# How do I get the best line/space split of an Al array, with an error bar, from pass/fail counts?

## Question

I have an exercise on dense arrays of parallel aluminium lines at a fixed pitch $P=w+s$ of 1.2 µm, where $w$ is the line width and $s$ the space. Five layouts with different splits are tested, with $N$ = 2000 structures of each, and every structure has the area $A$ = 0.50 cm². A structure fails if it contains a short or an open, and the tester does not record which. The counts were made up for the exercise.

| Layout $i$ | Space $s_i$ (µm) | Line $w_i$ (µm) | Failures $n_i$ |
|---|---|---|---|
| 1 | 0.30 | 0.90 | 596 |
| 2 | 0.45 | 0.75 | 433 |
| 3 | 0.60 | 0.60 | 425 |
| 4 | 0.75 | 0.45 | 459 |
| 5 | 0.90 | 0.30 | 567 |

The middle layout has the fewest failures, but its lead over layout 2 is smaller than the binomial scatter of a single count, so I hesitate to pick the lowest entry. Can shorts and opens be separated with such data? Where is the best split, and how do errors in the counts and in the printed dimensions carry into it?

## Answer

They can be separated, because shorts and opens depend on the split in different ways. The model below has two unknown strengths, one for each kind of fault. The counts determine both through a linear fit, and their ratio fixes the best split.

### 1. From defect sizes to fault density

I assume the following model, and the inferred numbers are its parameters.

- The array is treated as periodic, with no edge terms.
- Defects are discs of diameter $x$ whose centres fall uniformly and independently (Poisson statistics). Their populations are the same for all five layouts.
- Extra-metal defects, of areal density $D_s$, cause a short when they bridge a space. Missing-metal defects, of density $D_o$, cause an open when they span a line. Each such defect counts as one fault, however many lines it touches.
- Each kind has the normalised size distribution

$$f(x)=\begin{cases}x/x_0^2, & x\le x_0,\\ x_0^2/x^3, & x>x_0,\end{cases}$$

with peak size $x_0=x_s$ for shorts and $x_0=x_o$ for opens. Both peak sizes are assumed to be no larger than the smallest dimension tested, 0.30 µm.

A disc bridges a space if $x>s$ and its centre lies within $(x-s)/2$ of the middle of that space. There is one such band, of width $x-s$, in every pitch, and neighbouring bands merge at $x=s+P$. The critical fraction of the area is therefore zero for $x<s$, equal to $(x-s)/P$ up to $x=s+P$, and one beyond. For $s\ge x_s$ its average over sizes is

$$\int_s^{s+P}\frac{x-s}{P}\,\frac{x_s^2}{x^3}\,dx+\int_{s+P}^{\infty}\frac{x_s^2}{x^3}\,dx=\frac{x_s^2P}{2s(s+P)^2}+\frac{x_s^2}{2(s+P)^2}=\frac{x_s^2}{2s(s+P)}.$$

Opens follow from the same geometry with $w$ in place of $s$. With the strengths $K_s=D_sx_s^2$ and $K_o=D_ox_o^2$, the number of faults per unit area is

$$\lambda=\frac{K_s}{2s(s+P)}+\frac{K_o}{2w(w+P)},\qquad x_s\le s\le P-x_o. \tag{1}$$

A structure passes if it holds no fault, which has the Poisson probability $Y=e^{-A\lambda}$. Density and peak size enter (1) through the products $K_s$ and $K_o$, so these data cannot separate $D$ from $x_0$. The strengths are dimensionless, and I quote them in µm²/cm².

### 2. The optimum and its sensitivity

Put $u=s/P$ and define

$$g(u)=\frac{1}{2u(1+u)},\qquad h(u)=-g'(u)=\frac{1+2u}{2u^2(1+u)^2}.$$

Then $\lambda=[K_s\,g(u)+K_o\,g(1-u)]/P^2$. Since

$$g''(u)=\frac{1}{u^3}-\frac{1}{(1+u)^3}>0,$$

this expression is strictly convex on $0<u<1$ for positive strengths. It also diverges at both ends, so it has one stationary point $u^*$, a minimum. The condition is $K_s\,h(u^*)=K_o\,h(1-u^*)$, or

$$K_s\,\frac{2s+P}{s^2(s+P)^2}=K_o\,\frac{2w+P}{w^2(w+P)^2}. \tag{2}$$

Its solution is the best split within the range of (1), provided it lies in that range. For $K_s=K_o$ the choice $s=w$ satisfies (2), and by uniqueness it is the optimum.

The optimum depends on the strengths through the logarithmic ratio

$$\rho=\ln\frac{K_s}{K_o}=\ln h(1-u^*)-\ln h(u^*).$$

Differentiation gives

$$\frac{du^*}{d\rho}=\frac{1}{L(u^*)+L(1-u^*)},\qquad L(u)=-\frac{h'}{h}=\frac2u+\frac{2}{1+u}-\frac{2}{1+2u}. \tag{3}$$

Because $L=g''/h$ is positive, stronger shorts call for a wider space. At the centre $L(1/2)=13/3$, and $\rho$ is odd in $u^*-1/2$, so

$$s^*=P\left[\frac12+\frac{3}{26}\,\rho+O(\rho^3)\right]. \tag{4}$$

### 3. Inverting the counts

Take the logarithm of each observed pass fraction, $y_i=-\ln(1-n_i/N)$. It estimates $A\lambda$, so the model is linear in two unknowns:

$$y_i=k_s\,g(u_i)+k_o\,g(1-u_i)+\text{noise},\qquad k_{s,o}=\frac{AK_{s,o}}{P^2}. \tag{5}$$

All errors below are propagated to first order, and ± means one standard deviation. Each count is binomial, so the pass fraction has variance $Y(1-Y)/N$. Multiplying by $(dy/dY)^2=1/Y^2$ gives

$$\sigma_i^2=\frac{1-Y_i}{NY_i}\approx\frac{n_i}{N(N-n_i)}, \tag{6}$$

where the last form uses the observed pass fraction for $Y_i$.

Let $X$ be the matrix with the five rows $\big(g(u_i),\,g(1-u_i)\big)$, and let $W$ be diagonal with entries $W_i=1/\sigma_i^2$. Minimising $\chi^2=\sum_iW_i\,[y_i-(X\mathbf k)_i]^2$ over $\mathbf k=(k_s,k_o)^T$ gives

$$\hat{\mathbf k}=C\,X^TW\,\mathbf y,\qquad C=(X^TWX)^{-1}. \tag{7}$$

The five counts are independent, so $\mathbf y$ has covariance $W^{-1}$. With the weights held fixed, the covariance of $\hat{\mathbf k}$ is then $CX^TW\,W^{-1}\,WXC=C$.

| $u_i$ | $g(u_i)$ | $g(1-u_i)$ | $y_i$ | $\sigma_i$ | Fitted $y_i$ |
|---|---|---|---|---|---|
| 0.250 | 1.6000 | 0.3810 | 0.3538 | 0.0146 | 0.3491 |
| 0.375 | 0.9697 | 0.4923 | 0.2440 | 0.0118 | 0.2561 |
| 0.500 | 0.6667 | 0.6667 | 0.2389 | 0.0116 | 0.2319 |
| 0.625 | 0.4923 | 0.9697 | 0.2607 | 0.0122 | 0.2525 |
| 0.750 | 0.3810 | 1.6000 | 0.3334 | 0.0141 | 0.3400 |

The fit gives $k_s$ = 0.1776 and $k_o$ = 0.1702. Multiplying by $P^2/A$ yields

- $K_s$ = 0.512 ± 0.024 µm²/cm²,
- $K_o$ = 0.490 ± 0.024 µm²/cm².

The minimum of $\chi^2$ is 2.2, below the value 3 expected for five data and two parameters, so the residuals give no reason to reject the model.

The fitted fault density has a shallow minimum near the equal split, where a wider space removes about as many shorts as it adds opens. The curves show (1) and its two terms against $s$, at $P$ = 1.2 µm and with the fitted $K_s$ and $K_o$, and the points are the five observed values $y_i/A$. Shorts dominate in layout 1 and opens in layout 5, which is why the total counts can separate the two.

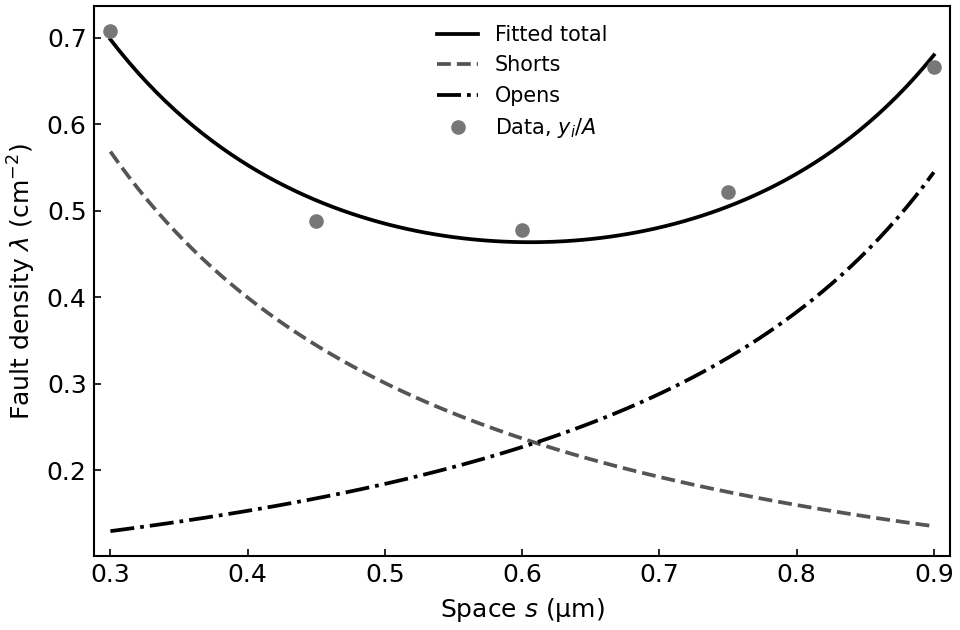

The two estimates have the correlation coefficient -0.64. The negative sign means that their sum is better determined than their difference. Their mean is $K$ = 0.501 ± 0.010 µm²/cm².

### 4. How counting errors reach the optimum

A small change of the fitted parameters changes the log ratio by $\Delta\rho=\Delta k_s/k_s-\Delta k_o/k_o$. Its variance is therefore

$$\sigma_\rho^2=\frac{C_{ss}}{k_s^2}+\frac{C_{oo}}{k_o^2}-\frac{2C_{so}}{k_sk_o}. \tag{8}$$

The data give $\rho$ = 0.043 ± 0.086. **The two strengths are equal within one standard deviation.** Dropping the covariance term would understate the error as 0.067.

Solving (2) with the fitted strengths gives $s^*$ = 0.606 µm and $w^*$ = 0.594 µm. This lies between the outer layouts and hence within the range of (1). By (3), its error is

$$\sigma_{s^*}=\frac{P\,\sigma_\rho}{L(u^*)+L(1-u^*)}\approx\frac{3}{26}\,P\,\sigma_\rho, \tag{9}$$

which is 12.0 nm.

To see what a miss of this kind costs, expand (1) at equal strengths $K$ with $u=1/2+d$. From $g(1/2)=2/3$ and $g''(1/2)=208/27$,

$$\lambda=\frac{4K}{3P^2}\left[1+\frac{52}{9}\,d^2+O(d^4)\right].$$

To leading order in $\rho$, the same curvature holds about the shifted optimum (4). Choosing $s=w$ when the true log ratio is $\rho$ thus raises the fault density above its minimum by the fraction

$$\frac{\Delta\lambda}{\lambda}\approx\frac{52}{9}\left(\frac{3\rho}{26}\right)^2=\frac{\rho^2}{13}. \tag{10}$$

This is 0.014 % at the fitted $\rho$, and 0.36 % if the true value is two standard deviations higher.

### 5. How systematic errors reach it

Since the data are consistent with $\rho=0$, I evaluate systematic shifts at equal strengths. Write $k_s=k+\kappa$ and $k_o=k-\kappa$, so that $\rho\approx2\kappa/k$ and the model (5) becomes

$$y_i=k\,p_i+\kappa\,q_i,\qquad p_i=g(u_i)+g(1-u_i),\qquad q_i=g(u_i)-g(1-u_i).$$

In this section $k$ is the mean of the two fitted values, and the weights come from the first form of (6) with $Y_i=e^{-kp_i}$. Under $u\to1-u$ the set of layouts and these weights are unchanged, $p$ is even and $q$ is odd. Hence $\sum W_ip_iq_i=0$, and the fit separates into two independent parts. A disturbance $\Delta y_i$ of the data produces

$$\Delta k=\frac{\sum W_ip_i\,\Delta y_i}{\sum W_ip_i^2},\qquad \Delta\rho=\frac2k\,\frac{\sum W_iq_i\,\Delta y_i}{\sum W_iq_i^2}. \tag{11}$$

**Wrong area.** The area enters in the conversion from $k_{s,o}$ to $K_{s,o}$. An error in it rescales both strengths by the same factor and leaves $\rho$ and $s^*$ unchanged.

**Failures unrelated to the layout.** Suppose a fraction $b$ of the structures fails independently for another reason. Every $y_i$ then grows by $-\ln(1-b)$. This disturbance is even, so $\Delta\rho=0$ and the optimum stays in place. For an assumed $b$ of 1 %, both strengths are overestimated by 3.5 %.

**Linewidth bias.** Suppose every printed space is wider than drawn by $\delta$ and every line narrower by $\delta$, with all printed dimensions still above the peak sizes. If the fit uses the drawn values, the disturbance is

$$\Delta y_i=-k\,t_i\,\frac{\delta}{P},\qquad t_i=h(u_i)-h(1-u_i).$$

This one is odd, so it imitates unequal strengths. Equations (11) and (4) give

$$\Delta\rho=-\frac{26}{3}\,\beta\,\frac{\delta}{P},\qquad \Delta s^*=-\beta\,\delta,\qquad \beta=\frac{3}{13}\,\frac{\sum W_iq_it_i}{\sum W_iq_i^2}. \tag{12}$$

For your layouts $\beta$ = 1.27. An assumed bias of 10 nm shifts $\rho$ by -0.092, about as much in magnitude as the counting error.

The recommended layout suffers less. With this bias, the drawn space that prints as $P/2$ is $P/2-\delta$, while the fit recommends $P/2-\beta\delta$. The miss is $(\beta-1)\delta$ in magnitude, here 2.7 nm. For layouts close to the centre, $t/q\to g''(1/2)/h(1/2)=13/3$, so $\beta\to1$ and the miss vanishes to first order in $\delta$.

**Choice of layouts.** Applying (11) to the independent counting errors gives

$$\sigma_\rho=\frac{2}{k\sqrt{\sum W_iq_i^2}},$$

which is 0.087, in agreement with (8). The middle layout has $q=0$ and adds nothing to this sum, while the outer pair supplies 82 % of it. Putting all $5N$ structures on the outer pair, half on each, would multiply $\sigma_\rho$ by 0.70. It would also raise $\beta$ to 1.32 and leave no degree of freedom for the $\chi^2$ check.

### 6. Result

Within the model, your counts give equal short and open strengths to within their error, with a mean of 0.50 µm²/cm². The best space is 0.606 ± 0.012 µm, where the fault density is 0.464 cm⁻² and the yield of a structure is 79.3 %. The equal split, with $s$ and $w$ both 0.60 µm, lies inside that error bar, and at the fitted strengths its fault density exceeds the minimum by 0.014 %.